Take two ππ* configurations of a planar conjugated carbonyl, one singlet and one triplet, with the same excited electron but holes in different π orbitals. Their spin–orbit coupling is half the one-electron element between the two holes. On oxygen both holes are $p_x$ lobes, normal to the molecular plane, and both sit in the steep $\xi\propto r^{-3}$ field of the nucleus. Replace one hole by the in-plane lone pair, $p_y$, and the coupling is large. With two π holes, the one-centre p–p part is exactly zero. What removes it?

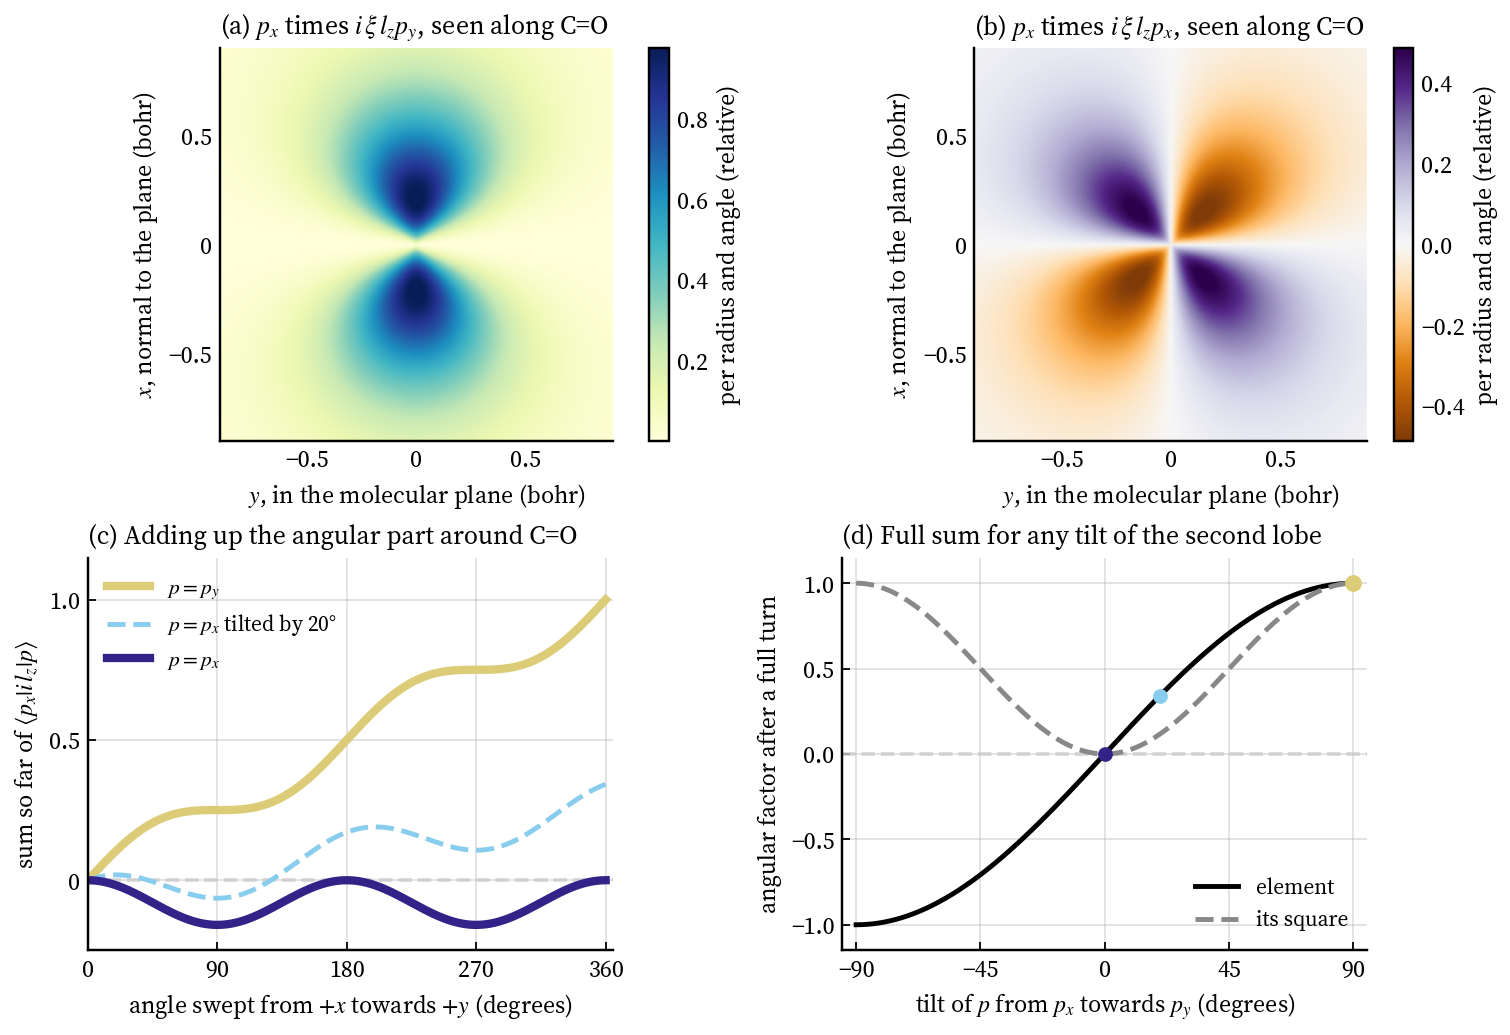

We are looking along the C=O axis at the oxygen nucleus. The radial profile is a model, a single-exponential 2p function matched to the $\langle r^{-3}\rangle$ of Hartree–Fock formaldehyde.

Start with panel (b), the two π holes. There is plenty of colour here, and it lies as close to the nucleus as in panel (a). Now follow the dark blue curve in (c), which adds up the angular part clockwise from the top. The orange quadrant at upper right takes it down, and the purple one below brings it back.

Read off the depth of that trough. The curve travels this depth four times in a full turn, twice down and twice up. Multiply by four and you have what the sum would be without signs: nearly two thirds of where the yellow curve ends. So the forbidden element has a substantial integrand, and all of it cancels.

The reason is the quarter turn made by $l_z$. It sends $p_x$ into $p_y$, so the integrand is $-\xi p_xp_y$, which is odd under $y\to-y$. Since $\xi$ is spherical, it weights mirror-image points equally. A heavier nucleus or spherical screening rescales orange and purple alike, and the zero stays. The other components do no better: $l_x$ annihilates $p_x$, and $l_y$ turns it into $p_z$, again orthogonal to $p_x$.

What survives in a molecule is multicentre and d-function terms. For Hartree–Fock orbitals of acrolein with the bare nuclear operator, the coupling between the two occupied π holes is 0.0095 cm⁻¹, against 55.29 cm⁻¹ when the lower one is paired with the lone pair.

Now tilt one lobe relative to the other, the light blue curve in (c). The tilted lobe contains some $p_y$, and that part contributes a scaled copy of the yellow staircase, which never turns back.

Panel (d) shows how well the zero is protected. The black element crosses it at its steepest slope, so the amplitude responds in first order. The golden-rule rate takes the square. From the light blue dot, drop straight down to the grey curve: a tilt that restores a third of the element restores only that much of the rate's angular factor.